The real part of a Green function at energy $\omega$ collects contributions from the whole spectrum. For a spectral function $A(x)$ confined to a band $-D\le x\le D$,

$$\mathrm{Re}\,G(\omega)=P\!\int_{-D}^{D}\frac{A(x)}{\omega-x}\,dx ,$$

where $P$ denotes the principal value: a symmetric gap around $x=\omega$ is left out and then closed. Spectral weight below $\omega$ contributes positively, weight above it negatively, and near weight counts most. **Singularity subtraction** makes the integral manageable by splitting off a flat spectrum whose height is the local value $A(\omega)$:

$$\mathrm{Re}\,G(\omega)=A(\omega)\ln\frac{D+\omega}{D-\omega}+\int_{-D}^{D}\frac{A(x)-A(\omega)}{\omega-x}\,dx .$$

The example is an exactly solvable model band, symmetric about zero and normalised to one. Only positive energies are drawn; all three curves are odd in $\omega$.

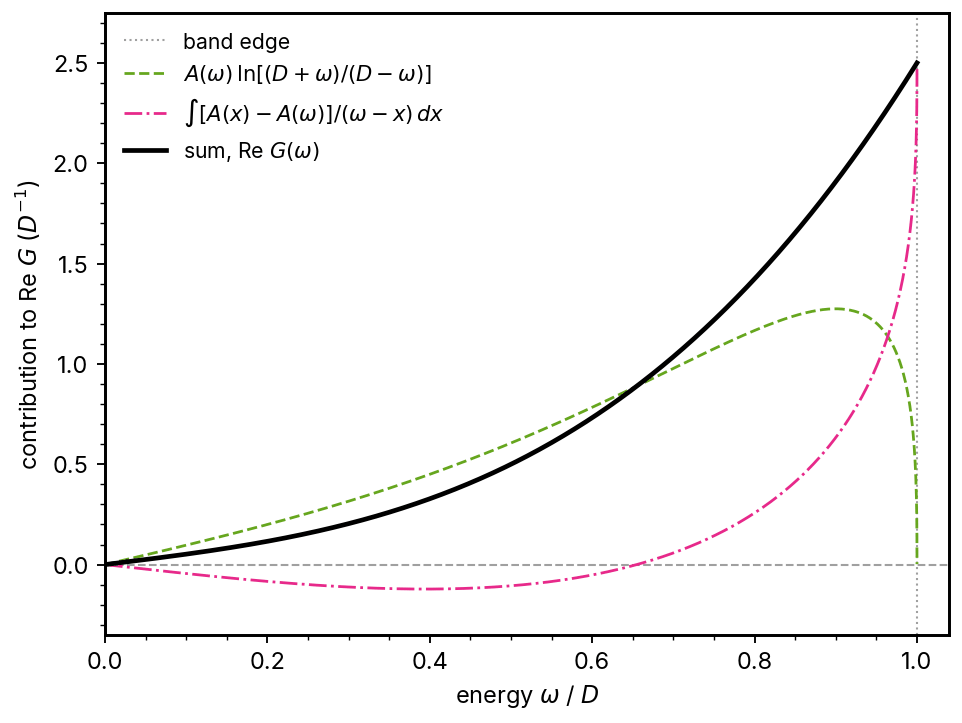

**The flat part.** The green dashed curve is the answer for a rectangular spectrum filling the band, with its height reset to $A(\omega)$ at every energy. It vanishes at the band centre, where equal amounts of the rectangle lie above and below. As $\omega$ rises, more of it lies below, and the logarithm grows.

Since the logarithm is known, the green curve also reveals the spectrum itself. At $\omega=0.2\,D$ the curve stands at about $0.20\,D^{-1}$; division by $\ln(1.2/0.8)=0.405$ gives $A\approx0.49\,D^{-1}$. The same step at $0.6\,D$ gives $0.78/1.386\approx0.56\,D^{-1}$, and at $0.9\,D$ it gives $1.27/2.944\approx0.43\,D^{-1}$. The spectrum therefore rises away from the centre before falling towards the edge. With its mirror image at negative energies, it has two humps.

**The shape correction.** The magenta dash-dotted curve contains everything that the rectangle misses. Its integrand is regular inside the band: as $x\to\omega$, it tends to $-A'(\omega)$, minus the local slope of the spectrum. The integral is thus an ordinary one, but it still depends on the spectrum at all energies.

Its initial dip below zero is a signature of the two humps. For $\omega$ between the centre and the upper hump, that hump is closer than its partner at negative energy, and its extra weight pushes $\mathrm{Re}\,G$ down. A semicircular band of the same width and norm provides a comparison. There $\mathrm{Re}\,G=2\omega/D^2$ and $A(0)=2/(\pi D)$, so the correction starts with the slope $(2-4/\pi)/D^2\approx+0.73\,D^{-2}$. With a single central maximum, the magenta curve would leave the origin upwards.

**The sum.** The black curve adds the two parts. It meets the green curve away from the origin at the energy where the magenta curve returns to zero. At this one positive energy, a rectangle of the local height gives the exact real part, although the band is not flat. The deviations from the rectangle have not disappeared; their contributions from below and above $\omega$ cancel. To the left of the meeting point the flat part overestimates $\mathrm{Re}\,G$, and to the right it underestimates it.

**The band edge.** Close to the dotted line the division of labour changes completely. The logarithm diverges, but $A(\omega)$ vanishes as the square root of the distance to the edge and wins, so the green curve falls to zero. The magenta curve must then supply the entire result.

Over the last $0.02\,D$, the green curve loses about $1.0\,D^{-1}$ while the magenta curve gains about $1.1\,D^{-1}$. Their sum changes by only about $0.1\,D^{-1}$. Both parts approach the edge with infinite slope, yet the black curve arrives there with a finite one: inside this band, $\mathrm{Re}\,G$ is a cubic polynomial in $\omega$. The steep ends belong to the decomposition. For interpolation between calculated energies within the band, it is therefore better to add the parts first and interpolate the smooth sum.

**The endpoint.** The height at which the black curve reaches the edge has a direct physical use. Let $A$ be the local density of states of a non-interacting host, and let one site carry an additional repulsive potential $U$. A bound state above the band requires

$$1=U\,\mathrm{Re}\,G(\omega),\qquad \omega>D .$$

Above the band, $\mathrm{Re}\,G$ decreases steadily from its edge value towards zero. A solution therefore exists only if $U$ exceeds the inverse of the endpoint height. For the semicircular band, the edge value $2/D$ gives the threshold $D/2$. The endpoint in the figure lies higher, so a weaker potential is enough here: the two-humped band holds more of its weight near the edge, where the factor $1/(D-x)$ is large.